# Code distance and spin count for a silicon MOS processor

## Target, conventions and inputs

I want the size of a rotated surface-code patch that carries a given computation on a model silicon MOS processor. Each code qubit is the spin of one electron in one quantum dot. I count data spins and check spins. Spins added for readout, routing or magic-state production are outside the count.

My symbols are:

- $p$: physical error rate per operation;
- $p_{\rm th}$: threshold in the same error model, with $p<p_{\rm th}$;
- $\Lambda=p_{\rm th}/p>1$: suppression factor;
- $d$: code distance, an odd integer with $d\ge 3$;
- $p_L(d)$: probability of a logical error on one logical qubit in one round of check measurements;
- $K$: number of logical qubits times number of rounds;
- $\varepsilon$: budget for the expected number of logical errors in the whole computation.

The error model is
$$p_L(d)=A\left(\frac{p}{p_{\rm th}}\right)^{(d+1)/2}=A\,\Lambda^{-(d+1)/2}.$$

The expected number of logical errors is $K\,p_L(d)$, so the requirement is
$$K\,p_L(d)\le\varepsilon .$$
By the union bound, the probability of at least one logical error is then at most $\varepsilon$ too. That bound needs no independence between rounds or between logical qubits.

I abbreviate
$$R=\frac{AK}{\varepsilon},\qquad x=\frac{\ln R}{\ln\Lambda},$$
and take $R>\Lambda$, which means $x>1$. The result to be derived is
$$d_*=\frac{2\ln(AK/\varepsilon)}{\ln(p_{\rm th}/p)}-1,\qquad d=\text{smallest odd integer}\ge d_*,\qquad N=2d^2-1,$$
where $N$ is the number of spins in one patch.

For the processor I take $p=$ 0.005, an assumed threshold $p_{\rm th}=$ 0.01 and an assumed prefactor $A=$ 0.1. The computation uses 100 logical qubits for 1000 s, with a budget $\varepsilon=$ 0.01. One round lasts an assumed 0.01 ms, whatever the distance. Hence $K=$ 1.00 × 10¹⁰, $\Lambda=$ 2 and $R=$ 1.00 × 10¹¹.

## Derivation 1: invert the error law, then count the faces

**Distance.** I insert the error law into the budget:
$$KA\,\Lambda^{-(d+1)/2}\le\varepsilon .$$
Multiplying by the positive quantity $\Lambda^{(d+1)/2}/\varepsilon$ gives
$$\Lambda^{(d+1)/2}\ge R .$$
The logarithm is an increasing function, so this is equivalent to
$$\frac{d+1}{2}\ln\Lambda\ge\ln R .$$
Below threshold $\ln\Lambda>0$, and division preserves the direction of the inequality:
$$d\ge\frac{2\ln R}{\ln\Lambda}-1=d_* .$$
Every step can be reversed. The condition is therefore both necessary and sufficient for the budget as I defined it.

To impose oddness I write $d=2m-1$ with integer $m\ge2$. The inequality becomes $m\ge x$, and its smallest solution is $m=\lceil x\rceil$. The premise $x>1$ ensures $\lceil x\rceil\ge2$. Thus
$$d=2\lceil x\rceil-1 .$$

For the processor, $d_*=$ 72.08, which rounds up to the odd distance $d=$ 73. I check both sides of the rounding:

- At this distance the expected number of logical errors is 0.00728, within the budget.
- At the next smaller odd distance it is 0.0146, above the budget.

**Spins.** I place the data spins on the vertices of a $d\times d$ square grid. That makes $d^2$ data spins.

The grid has $(d-1)^2$ square cells. Each cell holds one four-spin check, of type $X$ or $Z$ in a chessboard pattern. Each outer side consists of $d-1$ edge segments, and every second segment holds a two-spin check. Since $d$ is odd, $d-1$ is even and each side has $(d-1)/2$ such checks. The total number of checks is
$$(d-1)^2+4\,\frac{d-1}{2}=(d-1)(d+1)=d^2-1 .$$
With one spin to measure each check,
$$N=d^2+(d^2-1)=2d^2-1 .$$

One patch of the processor therefore has 10657 spins, and the 100 patches together have 1.07 × 10⁶.

## Derivation 2: grow the patch ring by ring

Here I start from the smallest patch and ask how many times it must grow. The inputs are the logical error $p_3=p_L(3)$ and the factor $\Lambda$ by which each growth step lowers the error:
$$p_L(d+2)=\frac{p_L(d)}{\Lambda}.$$
I don't need the prefactor $A$ until the final comparison.

**Number of growth steps.** After $s$ steps the distance is $d=3+2s$ and the logical error is $p_3\Lambda^{-s}$. The budget requires
$$\Lambda^s\ge Q,\qquad Q=\frac{Kp_3}{\varepsilon}.$$

If $Q\le1$, the smallest patch meets the budget and $s=0$.

If $Q>1$, I measure the required reduction by the area under the curve $1/u$. I cut the interval from $1$ to $\Lambda^s$ at the points $\Lambda,\Lambda^2,\ldots,\Lambda^{s-1}$. With $u=\Lambda^j v$, each piece has the area
$$\int_{\Lambda^j}^{\Lambda^{j+1}}\frac{du}{u}=\int_1^{\Lambda}\frac{dv}{v}=\ln\Lambda .$$
So every growth step contributes the same area. The reduction $Q$ needs the area
$$\int_1^Q\frac{du}{u}=\ln Q .$$
The integrand is positive. The interval up to $\Lambda^s$ therefore covers the interval up to $Q$ if and only if $s\ln\Lambda\ge\ln Q$. The smallest number of steps is
$$s=\left\lceil\frac{\ln Q}{\ln\Lambda}\right\rceil .$$

To compare with the first derivation I set $d=3$ in the error law, which gives $p_3=A\Lambda^{-2}$. Then $Q=R/\Lambda^2$ and
$$\frac{\ln Q}{\ln\Lambda}=x-2,\qquad s=\lceil x\rceil-2 .$$
The case $Q\le1$ fits the same formula: with $R>\Lambda$ it means $1<x\le2$, so $\lceil x\rceil-2=0$. In both cases
$$d=3+2s=2\lceil x\rceil-1 ,$$
which is the smallest odd integer not below $2x-1=d_*$.

For the processor, $p_3=$ 0.0250 and $Q=$ 2.50 × 10¹⁰. The patch must grow 35 times, which gives $d=$ 73 again.

**Spins in the smallest patch.** I number the nine data spins row by row from 1 to 9. The checks are

| Type | Data spins in each check |
|---|---|
| $X$ | $\{1,2,4,5\}$, $\{5,6,8,9\}$, $\{2,3\}$, $\{7,8\}$ |
| $Z$ | $\{2,3,5,6\}$, $\{4,5,7,8\}$, $\{1,4\}$, $\{6,9\}$ |

Each $X$ check shares an even number of spins with each $Z$ check, so all checks commute.

They are also independent. Among the $X$ checks, spins 1, 9, 3 and 7 each belong to one check, in the order of the table. Among the $Z$ checks, spins 2, 7, 1 and 9 do the same. No product of checks within one type can therefore cancel to the identity. A nontrivial product of $X$ checks also cannot equal a product of $Z$ checks.

There are thus eight independent checks on nine data spins. In general, $r$ independent commuting checks on $n$ qubits leave a code space of dimension $2^{n-r}$. Here $n-r=1$, which is one logical qubit. With one measuring spin per check, $N(3)=9+8=17$.

**Spins in each ring.** Going from $d$ to $d+2$ surrounds the data grid with four sides of $d$ spins and four corners. This adds $4d+4$ data spins. The larger patch still encodes one logical qubit, so $n-r$ remains 1 and the number of independent checks also grows by $4d+4$. Each ring costs
$$N(d+2)-N(d)=8d+8$$
spins. The $i$th growth step starts at distance $2i+1$. Adding all steps gives
$$N=17+\sum_{i=1}^{s}\bigl[8(2i+1)+8\bigr]=17+8s^2+24s .$$
With $s=(d-3)/2$ this becomes
$$N=2(2s+3)^2-1=2d^2-1 .$$

## What proximity to threshold costs

Differentiating $d_*$ at fixed $R$ and $p_{\rm th}$ gives
$$\frac{\partial d_*}{\partial p}=\frac{2\ln R}{p\,(\ln\Lambda)^2}=\frac{d_*+1}{p\ln\Lambda}.$$
To first order in a small change of $p$, the relative change of $d_*+1$ is therefore $1/\ln\Lambda$ times the relative change of $p$. For the processor this factor is 1.44.

To see the limit, I write $p=p_{\rm th}(1-\delta)$. As $\delta\to0^+$, $\ln\Lambda=-\ln(1-\delta)$ approaches $\delta$ in ratio, and
$$\delta\,d_*\to2\ln R .$$
Rounding up to an odd integer adds less than 2 to the distance, so $\delta d$ has the same limit. Since $\delta^2N=2(\delta d)^2-\delta^2$,
$$\delta^2N\to8(\ln R)^2 .$$
The spin count diverges as the inverse square of the relative distance from threshold.

The curve for the count before rounding, $2d_*^2-1$, approaches the straight line of the limiting law $8(\ln R)^2/\delta^2$ from below as $\delta$ decreases. Both are drawn against $\delta$ on logarithmic axes, with $R=$ 1.00 × 10¹¹ held fixed. The points show $N$ after rounding up to an odd distance, for $p=$ 0.0025, 0.005 and 0.008 at $p_{\rm th}=$ 0.01.

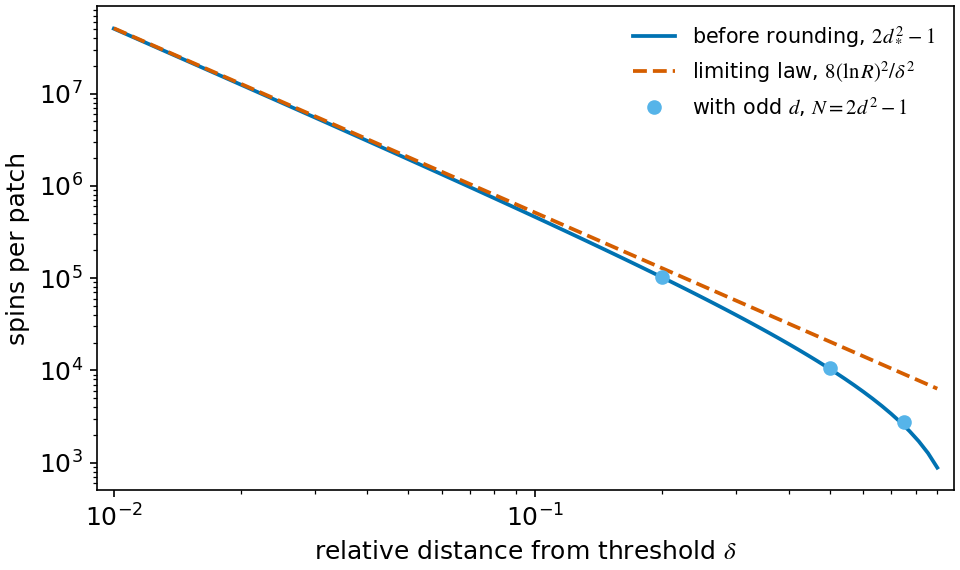

With the same $K$, $\varepsilon$, $A$ and $p_{\rm th}$, I get:

| $p$ | $\Lambda$ | $d_*$ | $d$ | Spins per patch |
|---|---|---|---|---|
| 0.0025 | 4 | 35.54 | 37 | 2737 |
| 0.005 | 2 | 72.08 | 73 | 10657 |
| 0.008 | 1.25 | 226.0 | 227 | 103057 |

The prefactor and the length of the computation enter through $\ln R$. Multiplying $A$ or $K$ by $\Lambda$ raises $x$ by one and the required distance by two. These numbers belong to the model, because $A$, $p_{\rm th}$ and the round time are assumed.

## What each route assumes

**Both routes** assume:

- $p<p_{\rm th}$ and $R>\Lambda$;
- a value of $K$ that does not depend on $d$;
- a budget on the expected number of logical errors;
- one electron spin per data qubit and one per check.

**Derivation 1** assumes the full error law, with the same $A$ and $p_{\rm th}$ at every odd distance from 3 upwards. Its spin count assumes the face pattern of the rotated patch: one check in every cell and one on every second boundary segment.

**Derivation 2** assumes a known logical error at distance 3 and the same suppression factor at every growth step. It uses the error law to express $p_3$ and $\Lambda$ through $A$, $p$ and $p_{\rm th}$. Its spin count assumes a square data grid, one logical qubit at every distance and an independent set of measured checks. It needs the positions of the checks in the smallest patch, but not in the larger ones.